Dear colleague,

Here are two derivations of the probability that your chirped 729 nm pulse leaves a Ca⁺ ion in the upper level. For a constant Rabi frequency Ω and a detuning Δ = at swept from far on one side of resonance to far on the other, both give the Landau–Zener formula

Pₑ = 1 − exp(−πΩ²/(2|a|)).   (1)

The model

I treat the ion as two levels, |g⟩ and |e⟩, separated by ħω₀ and at rest in a classical field. It starts in |g⟩, and relaxation is left out until the last section. The detuning Δ is the instantaneous angular frequency of the laser minus ω₀, so the chirp a is in rad/s². I work in the frame that rotates with the laser phase and make the rotating-wave approximation, whose premise is that Ω and |Δ| are small compared with ω₀. The Hamiltonian is

H/ħ = −Δ|e⟩⟨e| + (Ω/2)(|e⟩⟨g| + |g⟩⟨e|),   (2)

with Ω real and positive. In this convention a resonant π pulse lasts π/Ω.

Write the state as A|g⟩ + B|e⟩. If (A, B) solves the Schrödinger equation for the chirp a, then (A*, −B*) solves it for −a and has the same populations. I therefore take a > 0 and restore |a| in the result. Define

τ = √a·t,   κ = Ω/(2√a),   λ = κ² = Ω²/(4a).

With a prime for d/dτ, the Schrödinger equation becomes

iA′ = κB,   iB′ = −τB + κA.   (3)

These equations conserve |A|² + |B|². Since 2πλ = πΩ²/(2a), proving (1) means showing that the sweep multiplies |A| by exp(−πλ).

First route: a contour integral

The second of equations (3) gives A in terms of B,

κA = iB′ + τB,   (4)

and inserting this in the first gives

B″ − iτB′ + (λ − i)B = 0.   (5)

The coefficients are linear in τ, so I use Laplace's method and write B as an integral of f(x) exp(ixτ) over x. A derivative with respect to τ becomes a factor ix, and after an integration by parts a factor τ becomes i d/dx. Equation (5) turns into the first-order equation ix df/dx = (x² − λ)f, solved by f = x^(iλ) exp(−ix²/2). Thus, up to normalisation,

B(τ) = ∫ x^(iλ) E(x, τ) dx,   E(x, τ) = exp(ixτ − ix²/2).   (6)

I cut the x plane along the negative real axis and integrate along the ray C given by x = r exp(−iπ/4), with r from 0 to ∞. On C the factor exp(−ix²/2) equals exp(−r²/2), so the integral converges for every τ and may be differentiated under the integral sign. Substituting (6) in (5) produces the integrand

(λ − i + τx − x²) x^(iλ) E = −i d/dx [x^(1+iλ) E].

The bracket vanishes at both ends of C, so (6) is a solution.

Consider early times first. For τ < 0 the factor exp(ixτ) has modulus exp(−|τ|r/√2) on C, which confines the integral to r of order 1/|τ|. By Watson's lemma the leading term as τ → −∞ follows from replacing exp(−ix²/2) by 1. What remains is Euler's integral for the gamma function:

B ≈ Γ(1 + iλ) (i|τ|)^(−1−iλ),   (7)

where i|τ| has argument π/2. Hence

|B| ≈ N/|τ|,   N = |Γ(1 + iλ)| exp(πλ/2).

The derivative B′ is of order 1/τ², so (4) gives |A| → N/κ while B → 0. The solution (6) is therefore the one that starts in |g⟩, and its conserved norm is N/κ.

For τ > 0 the exponent of E has a saddle point at x = τ. The Gaussian factor decays at infinity in the directions −π/4 and 3π/4, and the integrand is analytic between them. By Cauchy's theorem I may replace C by two pieces. The first is the ray from 0 to infinity in the direction 3π/4. The second is the straight line x = τ + q exp(−iπ/4), with q from −∞ to ∞, which comes back from there and passes through the saddle.

The first piece is C turned through the angle π. The turn multiplies x^(iλ) by exp(−πλ), reverses the sign of dx and changes E(x, τ) into E(x, −τ). On the second piece E equals exp(iτ²/2 − q²/2). Together they give

B(τ) = −exp(−πλ) B(−τ) + S(τ),   (8)

S(τ) = exp(iτ²/2 − iπ/4) ∫ [τ + q exp(−iπ/4)]^(iλ) exp(−q²/2) dq.

Applying (4) to (8) yields

A(τ) = exp(−πλ) A(−τ) + (iS′ + τS)/κ.   (9)

For large τ, expand the power in S as

τ^(iλ) [1 + iλq exp(−iπ/4)/τ + …].

The first term gives |S| → √(2π). The operation i d/dτ + τ inserts the factor τ − x = −q exp(−iπ/4) into the integrand. This factor is odd in q, so the first term drops out of iS′ + τS and the second gives

|iS′ + τS| ≈ λ√(2π)/τ.

The last term of (9) thus vanishes as τ → ∞. The sweep multiplies |A| by exp(−πλ), which proves (1).

The excited population can also be read off directly. By (8), |B|² tends to 2π. Dividing by the squared norm N²/λ and using |Γ(1 + iλ)|² = πλ/sinh(πλ), I find

Pₑ = 2πλ/N² = [exp(πλ) − exp(−πλ)] exp(−πλ) = 1 − exp(−2πλ),

so the two separately computed populations add up to 1.

Second route: the perturbation series summed to all orders

Start again from (3), now with the field on from t = −t₀ to t₀. Put L = √a·t₀, with A(−L) = 1 and B(−L) = 0. The substitution B = b exp(iτ²/2) removes the detuning term:

b′ = −iκ exp(−iτ²/2) A,   A′ = −iκ exp(iτ²/2) b.

Integrate these equations and insert each into the other repeatedly. A term that ends in |g⟩ contains n upward transitions, at times τ₁, τ₃, …, and n downward ones, at times τ₂, τ₄, …. Each pair brings a factor (−iκ)² = −λ, so

A(L) = Σ (−λ)ⁿ Iₙ,   (10)

where n runs from 0 to ∞, I₀ = 1 and

Iₙ = ∫ exp(iΦ) dτ₁ … dτ₂ₙ,   Φ = Σₖ (τ₂ₖ² − τ₂ₖ₋₁²)/2.

Here k runs from 1 to n, and the region of integration is −L < τ₁ < … < τ₂ₙ < L. Its volume, 4ⁿL²ⁿ/(2n)!, bounds |Iₙ|, so the series converges for every λ at finite L.

To undo the time ordering, let uₖ = τ₂ₖ − τ₂ₖ₋₁ be the length of the kth stay in |e⟩. Let U be the sum of all n lengths, and sₖ the sum of those before the kth, with s₁ = 0. Replace the starting time of each stay by

yₖ = τ₂ₖ₋₁ − sₖ + U/2.

The change from the times to the pairs (uₖ, yₖ) consists of successive shears and has unit Jacobian. The kth term of Φ becomes

uₖ(τ₂ₖ₋₁ + uₖ/2) = uₖ(yₖ − U/2 + sₖ + uₖ/2).

Expanding the square of U shows that Σₖ uₖ(sₖ + uₖ/2) = U²/2, which cancels the sum of the terms −uₖU/2. The phase reduces to

Φ = Σₖ uₖyₖ.

In the new variables the region is uₖ > 0 and

−(L − U/2) < y₁ < … < yₙ < L − U/2.

Neither Φ nor U changes when the pairs (uₖ, yₖ) are permuted. Each of the n! orderings of the yₖ therefore contributes the same amount, and I may drop the ordering and divide by n!. Each yₖ then runs independently over a symmetric interval, and integrating over them gives

Iₙ = (1/n!) ∫ Πₖ [(2/uₖ) sin(uₖ(L − U/2))] du₁ … duₙ,   (11)

over uₖ > 0 with U/2 < L.

Now put vₖ = Luₖ and V = LU. Each factor becomes (2/vₖ) sin[vₖ(1 − (V/2)/L²)] dvₖ, and the region becomes V/2 < L². Taking L → ∞ under the integral sign separates (11) into n copies of Dirichlet's integral,

∫ (2/v) sin(v) dv = π,   with v from 0 to ∞.

Hence Iₙ → πⁿ/n!, and taking the limit term by term in (10) gives

A → Σ (−πλ)ⁿ/n! = exp(−πλ).

Conservation of the norm then gives Pₑ = 1 − exp(−2πλ), which is (1) again.

What each route assumes

Both rest on the Hamiltonian (2): two levels, a classical field, the rotating-wave approximation, constant Ω, a linear sweep and no relaxation. Neither assumes a slow sweep or a weak coupling, so within this model (1) holds for every value of Ω²/|a|.

The first route needs constant Ω and linear Δ to make the coefficients of (5) linear in τ. It sets the initial condition in the infinite past, uses the analyticity of the integrand in (6), and takes |τ| → ∞ at fixed λ.

Its asymptotic forms also give the effect of switching the field abruptly at the detunings ±Δ₀, where Δ₀ = at₀. At τ = −L the normalised solution has an excited amplitude of modulus κ/L. Apart from a phase, it differs by that much from an ion prepared in |g⟩, and unitary evolution preserves the size of the difference. At τ = L the last term of (9), normalised, adds at most another κ/L. Since 2κ/L = Ω/Δ₀, to first order in 1/L an ion starting in |g⟩ ends with

|A(L)| ≤ exp(−πλ) + Ω/Δ₀.   (12)

The second route needs constant Ω to take λⁿ outside the integrals, and linear Δ to make Φ quadratic in the times. It uses no contour deformation and no special function. It does assume that the limit L → ∞ can be taken inside the sum and inside integrals that converge conditionally. I have not proved that interchange within the second route, but (9) reaches the same limit without it.

The second route also takes the window symmetric about resonance. By (4), (7) and (9), A varies as |τ|^(−iλ) far from resonance on either side. A long window from −L₁ to L₂ therefore multiplies the final amplitude by (L₂/L₁)^(−iλ), a phase factor that leaves (1) unchanged.

Consequences for your pulse

By (1), the population left in |g⟩ is below a chosen value ε when

|a| < (π/2)Ω²/ln(1/ε).

This is an inequality, so for |a| ≪ Ω² the inversion survives changes of Ω and a that keep it satisfied. By (12), abrupt edges preserve the inversion if also Δ₀ ≫ Ω.

To include relaxation, take the Bloch equations in which the transverse components decay at the rate 1/T₂ and the inversion relaxes to −1 at the rate 1/T₁. Suppose 0 < a ≪ Ω², and let the Bloch vector follow the lower eigenstate of (2), whose inversion is cos θ = Δ/√(Ω² + Δ²). Projected on that direction, the damping terms shorten the vector at the rate

sin²θ/T₂ + cos θ (1 + cos θ)/T₁.

To first order in the damping, the population lost from the eigenstate is half the integral of this rate from −t₀ to t₀. The term linear in cos θ is odd in t and drops out, leaving

δP = (D/2)/T₂ + (t₀ − D/2)/T₁,   (13)

D = ∫ sin²θ dt = 2(Ω/a) arctan(Δ₀/Ω).

For Δ₀ ≫ Ω this becomes δP ≈ πΩ/(2|a|T₂) + t₀/T₁. Robust inversion thus needs a passage time Ω/|a| ≪ T₂, and it needs t₀ ≪ T₁. Because t₀ = Δ₀/|a|, the last condition is stronger than Ω/|a| ≪ T₁: the ion can decay during the whole remainder of the pulse.

For a model of your ion I assume Ω/2π = 100 kHz, a/2π = 10 MHz/ms, Δ₀/2π = 5 MHz, T₁ = 1 s and T₂ = 10 ms, so the following numbers belong to the model and are not measured properties of Ca⁺. The pulse lasts 1.0 ms and the passage time is 0.010 ms. The exponent in (1) is −9.87, which leaves 1 − Pₑ = 5.2 × 10⁻⁵. Lowering Ω by 10 percent raises this to 3.4 × 10⁻⁴. At the full Ω, the bound (12) for abrupt edges allows a ground population of up to 7.4 × 10⁻⁴. Equation (13) gives δP = 0.0020, of which 0.0016 comes from the T₂ term. With these parameters relaxation costs more population than the finite chirp rate and the abrupt edges together.

Would a faster chirp improve the inversion? The plot shows the ground population from (1), its bound for abrupt edges from (12) and the relaxation loss (13), which presumes a ≪ Ω², against the chirp rate at fixed Ω/2π = 100 kHz, Δ₀/2π = 5 MHz, T₁ = 1 s and T₂ = 10 ms. The relaxation loss falls only as 1/a, while the Landau–Zener remainder rises steeply and overtakes it near a/2π = 15 MHz/ms, so there is little to gain from a faster sweep.

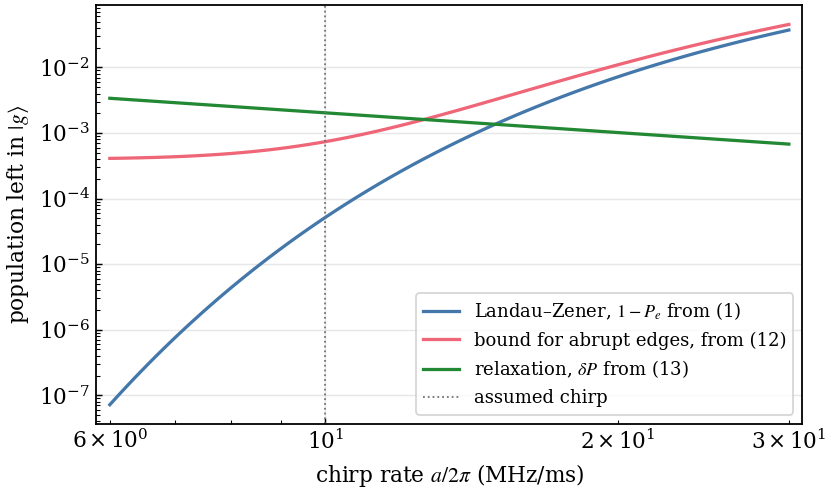

Best regards